# Diffraction efficiency of an absorbing phase zone plate

A thin zone plate with rectangular zones of equal open and filled area sends the fraction

$$\eta_m=\frac{1+e^{-2k\beta t}-2e^{-k\beta t}\cos(k\delta t)}{(m\pi)^2}\tag{1}$$

of the incident power into the odd order $m$. Here $t$ is the thickness of the filled zones, $n=1-\delta+i\beta$ is their refractive index, and $k=2\pi/\lambda$ is the vacuum wavenumber.

Route A obtains Eq. (1) by solving coupled equations for the amplitudes of the orders inside the plate. Route B obtains it by adding the waves from the individual zones at a focus and integrating the intensity over the focal spot. Neither route uses a result of the other.

## Set-up and conventions

**Wave.** A monochromatic scalar plane wave of unit amplitude travels along the axis $z$ of the plate. The field is written $E=\psi\,e^{ikz}$. With this sign convention $\beta>0$ describes absorption, and $\delta>0$ means that the wave gains less phase in the material than in vacuum. We take $\delta\ll1$ and $\beta\ll1$. The power through a transverse surface is $\int|\psi|^2\,dA$.

**Zones.** The plate lies between $z=0$ and $z=t$. Let $r$ be the distance from the axis and $f$ the design focal length, and define

$$u=\frac{r^2}{\lambda f},\qquad dA=\pi\lambda f\,du .$$

Zone $j$ occupies $j<u<j+1$, with $j=0,1,\dots,2N-1$, so every zone has the area $\pi\lambda f$. Zones with even $j$ are open. Zones with odd $j$ are filled and have vertical walls. The pattern thus consists of $N$ periods of length 2 in $u$.

The plate has the radius $a=\sqrt{2N\lambda f}$ and is surrounded by an opaque stop. The value of $dr/du$ at the rim defines the outer zone width,

$$\Delta r=\frac{\lambda f}{2a},\qquad\text{so that}\qquad a=4N\,\Delta r .$$

**Efficiency.** All powers are divided by $\pi a^2$, the power incident on the whole disc, open and filled zones together.

**Abbreviation.** We write

$$\tau=e^{-k\beta t}\,e^{-ik\delta t},\qquad |1-\tau|^2=1+e^{-2k\beta t}-2e^{-k\beta t}\cos(k\delta t).\tag{2}$$

Each route therefore has to show that $\eta_m=|1-\tau|^2/(m\pi)^2$ for odd $m$.

## Route A: coupled orders inside the plate

### A1. The envelope equation

Let $h(u)$ equal 1 in the filled zones and 0 in the open ones. To first order in $\delta$ and $\beta$, the squared index inside the plate is $1+2(-\delta+i\beta)h$. Insert $E=\psi e^{ikz}$ into the Helmholtz equation and drop $\partial_z^2\psi$, which is the paraxial approximation:

$$2ik\,\partial_z\psi+\nabla_\perp^2\psi+2k^2(-\delta+i\beta)\,h\,\psi=0 .$$

Division by $2ik$ gives

$$\partial_z\psi=\frac{i}{2k}\nabla_\perp^2\psi-\gamma\,h\,\psi,\qquad \gamma=k(\beta+i\delta).\tag{3}$$

The thin-plate premise is that the term in $\nabla_\perp^2$ can be dropped over the thickness $t$. The remaining equation has a coefficient of period 2 in $u$, and its initial value $\psi=1$ is constant. Its solution therefore has period 2 in $u$ at every depth.

### A2. The orders

Expand the envelope in a Fourier series in $u$:

$$\psi(u,z)=\sum_{m=-\infty}^{\infty}c_m(z)\,e^{-i\pi mu}.$$

In terms of the radius, a harmonic with $m\ne0$ is

$$e^{-i\pi mu}=\exp\left(-\frac{ikr^2}{2f_m}\right),\qquad f_m=\frac fm .$$

For $m>0$ this is a paraxial spherical wave converging to a point at the distance $f_m$. For $m<0$ it diverges from a virtual focus upstream, and $m=0$ is the undeflected plane wave. These harmonics are the diffraction orders.

The area element is proportional to $du$ and the disc holds a whole number of periods, so the orders are orthogonal over the disc:

$$\frac{1}{\pi a^2}\int e^{i\pi(m-l)u}\,dA=\frac1{2N}\int_0^{2N}e^{i\pi(m-l)u}\,du=\begin{cases}1,&m=l,\\0,&m\ne l.\end{cases}$$

The transmitted fraction of the power is then $\sum_m|c_m(t)|^2$, without cross terms. This assigns to each order its own share,

$$\eta_m=|c_m(t)|^2 .$$

### A3. The coupled equations

Expand the pattern in the same way, $h=\sum_m h_m e^{-i\pi mu}$. In the first period the filled zone is $1<u<2$, so

$$h_m=\frac12\int_1^2e^{i\pi mu}\,du=\begin{cases}\dfrac12,&m=0,\\ \dfrac{1}{i\pi m},&m\text{ odd},\\ 0,&m\text{ even},\ m\neq0.\end{cases}\tag{4}$$

The Fourier coefficients of a product are the convolution of those of its factors. Without the transverse term, Eq. (3) becomes

$$\frac{dc_m}{dz}=-\gamma\sum_l h_{m-l}\,c_l,\qquad c_m(0)=e_m,\tag{5}$$

where $e_0=1$ and $e_m=0$ for $m\ne0$. All the power enters in order zero, and the pattern couples orders whose indices differ by an odd number.

### A4. Solving the system

The function $h$ takes the values 0 and 1, so $h^2=h$. In Fourier coefficients this reads

$$\sum_l h_{m-l}\,h_l=h_m .$$

The coupling in Eq. (5) thus maps the sequence $e_m$ to $h_m$, and it maps $h_m$ to itself. This suggests the trial solution

$$c_m(z)=e_m+b(z)\,h_m,\qquad b(0)=0 .$$

The left side of Eq. (5) becomes $b'h_m$ and the right side becomes $-\gamma(1+b)h_m$. The whole infinite system is satisfied if

$$b'=-\gamma(1+b),\qquad\text{that is,}\qquad b(z)=e^{-\gamma z}-1 .$$

The system is linear and its coupling is bounded, because multiplication by $h$ cannot increase the norm of a function. The solution is therefore unique. At the exit face $e^{-\gamma t}=\tau$, and Eq. (4) gives

$$c_0(t)=\frac{1+\tau}{2},\qquad c_m(t)=\frac{i\,(1-\tau)}{\pi m}\quad(m\text{ odd}).$$

The other even orders have zero amplitude. For odd $m$,

$$\eta_m=|c_m(t)|^2=\frac{|1-\tau|^2}{(m\pi)^2},$$

which by Eq. (2) is Eq. (1).

### A5. The power budget

The sum of $1/m^2$ over the positive and negative odd integers is $\pi^2/4$. The undeflected wave and the odd orders together therefore carry

$$\eta_0=\frac{|1+\tau|^2}{4},\qquad \eta_{\rm odd}=\sum_{m\text{ odd}}\eta_m=\frac{|1-\tau|^2}{4}.\tag{6}$$

These add up to $(1+|\tau|^2)/2$. The remainder is the absorbed fraction,

$$\eta_{\rm abs}=\frac{1-e^{-2k\beta t}}{2}.\tag{7}$$

This equals the Beer–Lambert loss, with the intensity attenuation coefficient $2k\beta$, on half of the area.

## Route B: adding the zones at a focus

### B1. The field behind each zone

Let each ray cross the plate parallel to the axis, without reflection at the faces. A ray through an open zone gains the factor $e^{ikt}$, and a ray through a filled zone gains $e^{iknt}$. Relative to vacuum, the field at the exit face is

$$T=1\ \ \text{(open)},\qquad T=e^{ik(n-1)t}=\tau\ \ \text{(filled)}.$$

Since $\beta\ge0$, we have $|T|\le1$.

### B2. Propagation

Observe the field at a distance $L$ behind the exit face and at a distance $\rho$ from the axis. For a circularly symmetric screen, the angular part of the Fresnel diffraction integral gives the Bessel function $J_0$:

$$\psi(\rho,L)=\frac{k}{iL}\,e^{ik\rho^2/2L}\int_0^aT\,e^{ikr^2/2L}\,J_0\!\left(\frac{k\rho r}{L}\right)r\,dr .$$

Introduce the dimensionless coordinates

$$s=\frac fL,\qquad v=\frac{ka\rho}{L},$$

and use $r\,dr=\tfrac12\lambda f\,du$. The factor $e^{ik\rho^2/2L}$ has unit modulus and does not affect the intensity. Without it, the field is

$$U(v,s)=-i\pi s\int_0^{2N}T(u)\,e^{i\pi su}\,J_0\!\left(v\sqrt{\frac{u}{2N}}\right)du .\tag{8}$$

### B3. The sum on the axis

On the axis $v=0$ and the Bessel function equals 1. Zone $j$, with the constant transmission $T_j$, contributes

$$-i\pi s\,T_j\int_j^{j+1}e^{i\pi su}\,du=T_j\,e^{i\pi sj}\left(1-e^{i\pi s}\right).$$

Pair each open zone $j=2p$ with the filled zone $j=2p+1$ and add the $N$ pairs:

$$U(0,s)=\left(1-e^{i\pi s}\right)\left(1+\tau e^{i\pi s}\right)\sum_{p=0}^{N-1}e^{2\pi isp}.\tag{9}$$

The geometric sum has the modulus $|\sin(N\pi s)/\sin(\pi s)|$. It reaches its largest value, $N$, when $s$ is a positive integer $m$. The pairs then add in phase, which identifies the focal planes $L=f/m$.

For even $m$ the first factor in Eq. (9) vanishes, so each zone cancels within itself. For odd $m$ an open zone contributes $+2$ and a filled zone contributes $-2\tau$. Each pair gives $2(1-\tau)$, and

$$U(0,m)=2N(1-\tau)\qquad(m\text{ odd}).$$

The intensity on the axis, $4N^2|1-\tau|^2$, is the same at every odd focus. To turn it into a power we need the shape of the spot.

### B4. The shape of the spot

Put $w=u/2N$ and $g(w)=J_0(v\sqrt w)$. Each pair of zones covers an interval of length $1/N$ in $w$. The inequality $|J_1(x)|\le x/2$ for $x\ge0$ limits the slope of $g$:

$$|g'(w)|=\frac{v\,|J_1(v\sqrt w)|}{2\sqrt w}\le\frac{v^2}{4}.$$

Within pair $p$, the function $g$ therefore differs from its mean $\bar g_p$ over that pair by at most $v^2/4N$.

Replace $g$ by $\bar g_p$ in each pair in Eq. (8). For odd $m$ the pair then contributes $2(1-\tau)\bar g_p$, by the calculation of step B3. The means add up to

$$\sum_{p=0}^{N-1}\bar g_p=N\int_0^1J_0(v\sqrt w)\,dw=N\,\frac{2J_1(v)}{v}.$$

The error of the replacement is at most the product of the prefactor $\pi m$, the length $2N$ of the interval and the deviation $v^2/4N$, because $|T|\le1$. Hence

$$U(v,m)=2N(1-\tau)\,\frac{2J_1(v)}{v}+R,\qquad |R|\le\frac{\pi mv^2}{2}.\tag{10}$$

The first term is an Airy pattern whose amplitude grows as $N$, while the bound on $R$ is independent of $N$. As $N\to\infty$, the ratio $U/2N$ tends to $(1-\tau)\,2J_1(v)/v$, uniformly on any fixed range $0\le v\le V$.

### B5. The power in the spot

In the plane $L=f/m$ the radius is

$$\rho=\frac{L}{ka}\,v=\frac{\Delta r}{\pi m}\,v,\qquad\text{so}\qquad\frac{\rho}{a}=\frac{v}{4\pi mN}.$$

The fraction of the incident power that passes through the circle $v\le V$ is

$$P(V)=\frac{1}{\pi a^2}\int|U|^2\,2\pi\rho\,d\rho=\frac{1}{2\pi^2m^2}\int_0^V\left|\frac{U}{2N}\right|^2v\,dv .$$

The Bessel recurrence relations give $\frac{d}{dv}\left(J_0^2+J_1^2\right)=-2J_1^2/v$, and so

$$\int_0^V\left(\frac{2J_1(v)}{v}\right)^2v\,dv=2\left[1-J_0^2(V)-J_1^2(V)\right].$$

Together with Eq. (10) this yields

$$\lim_{N\to\infty}P(V)=\frac{|1-\tau|^2}{(m\pi)^2}\left[1-J_0^2(V)-J_1^2(V)\right].\tag{11}$$

Now let $V\to\infty$ to collect all the rings of the spot. The bracket tends to 1, and the power in the focus is $|1-\tau|^2/(m\pi)^2$, which is Eq. (1). For even $m$ the pairs contribute zero, so $U=R$ and the same limit gives zero.

In this route the factor $1/m^2$ is a ratio of areas. The odd foci have equal central intensities, and the radius of the spot scales as $1/m$.

## What each route assumes

### Shared premises

1. The illumination is a scalar, monochromatic plane wave at normal incidence, coherent over the whole disc.
2. The zones have vertical walls, one thickness and one index. Their boundaries lie at $r^2=j\lambda f$, which makes the open and filled areas equal.
3. The wave does not spread sideways within the thickness $t$.
4. Nothing else attenuates the beam: the model has no supporting membrane and no central stop.

Premise 3 enters Route A as the dropped transverse term and Route B as the straight rays. Since both routes use it, their agreement is no test of it.

### Route A

Route A uses the paraxial equation inside the plate, to first order in $\delta$ and $\beta$. Its thin-plate premise can be expressed through the plate's dimensions by applying the dropped term to one order:

$$\frac{i}{2k}\nabla_\perp^2\,e^{-i\pi mu}=\left(\frac mf-\frac{ikm^2r^2}{2f^2}\right)e^{-i\pi mu}.$$

Over the thickness $t$, the first part amounts to a relative change of amplitude $mt/f$. The second amounts to a phase whose magnitude is largest at the rim, where it is

$$\Phi_m=\frac{km^2a^2t}{2f^2}=\frac{\pi m^2\lambda t}{4\,\Delta r^2}.\tag{12}$$

Dropping the term for order $m$ means treating $|m|t/f$ and $\Phi_m$ as small compared with 1. For a given plate this premise becomes more restrictive as $|m|$ grows.

Route A defines the efficiency as the power in one harmonic at the exit face. Orthogonality requires a whole number of periods, but $N$ need not be large. The route covers the undeflected wave and the diverging orders as well as the converging ones. It does not calculate the field in a focal plane, where all the orders overlap.

### Route B

Route B uses straight rays without reflection inside the plate and the Fresnel approximation behind it. On the axis, that approximation keeps the first two terms of

$$\sqrt{L^2+r^2}=L+\frac{r^2}{2L}-\frac{r^4}{8L^3}+\dots$$

At the rim, for $L=f/m$, the first omitted term corresponds to a phase of magnitude

$$\Theta_m=\frac{ka^4}{8L^3}=\frac{\pi N^2m^3\lambda}{f},\tag{13}$$

and the premise is $\Theta_m\ll1$.

Route B defines the efficiency as the power collected around a real focus, so it treats $m>0$. It also needs many zones. By Eq. (10), the remainder is small compared with the central amplitude throughout $v\le V$ if $\pi mV^2\ll4N|1-\tau|$.

The order of the limits is part of the definition: first $N\to\infty$, then $V\to\infty$. Fresnel propagation conserves power, so taking $V\to\infty$ at fixed $N$ would collect the whole transmitted fraction $(1+|\tau|^2)/2$.

### Comparison

| | Route A | Route B |
|---|---|---|
| Method | Coupled equations for Fourier amplitudes | Sum over zones in the Fresnel integral |
| Efficiency means | Power in one harmonic at the exit face | Power in one focal spot |
| Number of periods | Any whole number | Large |
| Orders covered | Positive, zero and negative | Positive |
| Further results | Power budget, Eqs. (6) and (7) | Spot shape and enclosed power, Eqs. (10) and (11) |

Route B propagates the entire transmitted field without separating it into orders. Its agreement with Route A therefore shows that, in the limit of many zones, the power in the focal spot equals the power in the corresponding harmonic.

## Limits and best thickness

**Opaque zones.** For $k\beta t\to\infty$ we have $\tau\to0$, and $\eta_1=1/\pi^2$, or 10.1%.

**Lossless phase zones.** For $\beta=0$ and $k\delta t=\pi$ we have $\tau=-1$, and $\eta_1=4/\pi^2$, or 40.5%. The undeflected wave then vanishes. Since $|\tau|\le1$ implies $|1-\tau|\le2$, this is the upper bound of Eq. (1).

**Absorbing phase zones.** Put $\phi=k\delta t$ and $\kappa=\beta/\delta>0$. The numerator of Eq. (1) and its derivative are

$$F(\phi)=1+e^{-2\kappa\phi}-2e^{-\kappa\phi}\cos\phi,$$

$$F'(\phi)=2e^{-\kappa\phi}\left(\sin\phi+\kappa\cos\phi-\kappa e^{-\kappa\phi}\right).$$

At $\phi=\pi$ the derivative is negative. For $\phi>\pi$ we have $F\le(1+e^{-\kappa\phi})^2<F(\pi)$. The greatest efficiency therefore occurs at a thickness below $t_\pi=\lambda/2\delta$, at a phase $\phi_{\rm opt}$ that satisfies

$$\sin\phi+\kappa\cos\phi=\kappa e^{-\kappa\phi},\qquad0<\phi<\pi.\tag{14}$$

This phase is fixed by $\kappa$ and is the same for every odd order.

## Example: a model of silicon zones at 3 keV

At a photon energy of 3 keV the wavelength is 0.413 nm. We model the silicon zones with the assumed round constants $\delta$ = 5 × 10⁻⁵ and $\beta$ = 7 × 10⁻⁶, so that $\kappa$ = 0.14. The results below belong to this model and are not measured properties of silicon.

The thickness for a phase shift of $\pi$ is 4.13 µm. Equation (14) gives $\phi_{\rm opt}$ = 2.91 rad, which corresponds to a thickness of 3.83 µm. Equations (1), (6) and (7) give the following values. The last three columns add up to the incident power, and $\eta_1$ is part of $\eta_{\rm odd}$.

| $\phi$ | $t$ (µm) | $\eta_1$ (%) | $\eta_{\rm odd}$ (%) | $\eta_0$ (%) | $\eta_{\rm abs}$ (%) |
|---|---|---|---|---|---|
| $\pi/2$ | 2.07 | 16.7 | 41.1 | 41.1 | 17.8 |
| $\phi_{\rm opt}$ | 3.83 | 27.7 | 68.4 | 3.69 | 27.9 |
| $\pi$ | 4.13 | 27.4 | 67.6 | 3.17 | 29.3 |
| $2\pi$ | 8.27 | 3.47 | 8.56 | 50.1 | 41.4 |

At the best thickness the first order is 2.74 times as strong as that of opaque zones, and the third order carries 3.08%. At $\phi=2\pi$ the filled and open zones transmit in phase, and the remaining diffraction comes from their difference in amplitude.

The plot below shows $\eta_1$ from Eq. (1) against the thickness at 3 keV, for the model silicon zones and for lossless zones with the same $\delta$. The lossless curve returns to 40.5% at every odd multiple of $t_\pi$ and vanishes at every even multiple. Absorption lowers the first maximum to 27.7%, moves it from 4.13 µm to 3.83 µm, and damps the later oscillations toward the opaque-zone value of 10.1%.

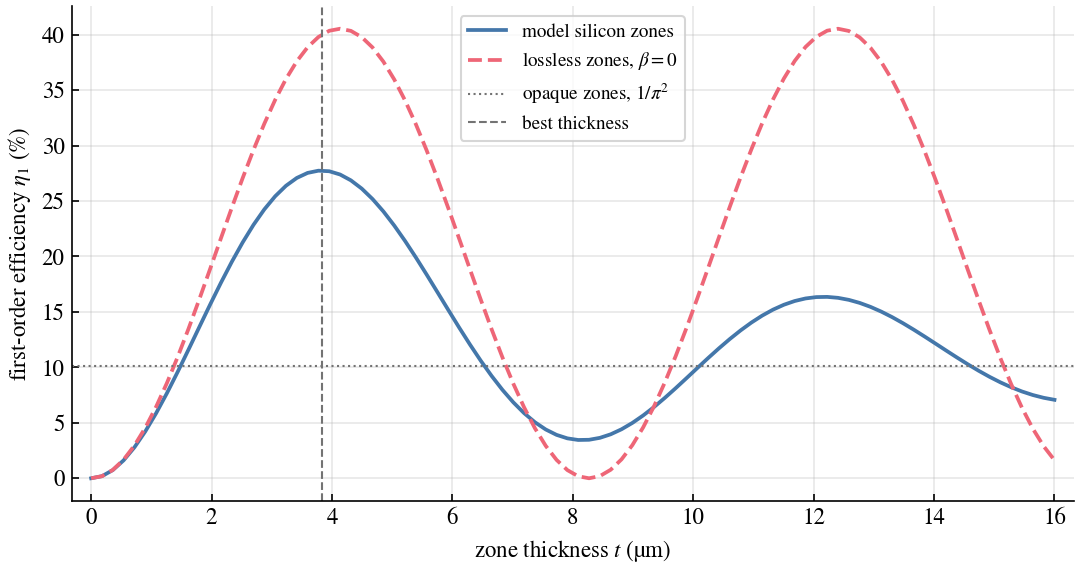

Take a plate of the best thickness with $N$ = 100 periods and $\Delta r$ = 200 nm. Its radius is 80 µm and its focal length is 77.4 mm. For the first order, the phases of Eqs. (12) and (13) are $\Phi_1$ = 0.031 rad and $\Theta_1$ = 1.7 × 10⁻⁴ rad.

The first dark ring of the Airy pattern lies at the first positive zero of $J_1$, $V$ = 3.83, which is a radius of 244 nm in the first-order focal plane. There the bracket in Eq. (11) equals 0.838. In the limit of many zones, the central spot of this model plate therefore holds 23.2% of the incident power.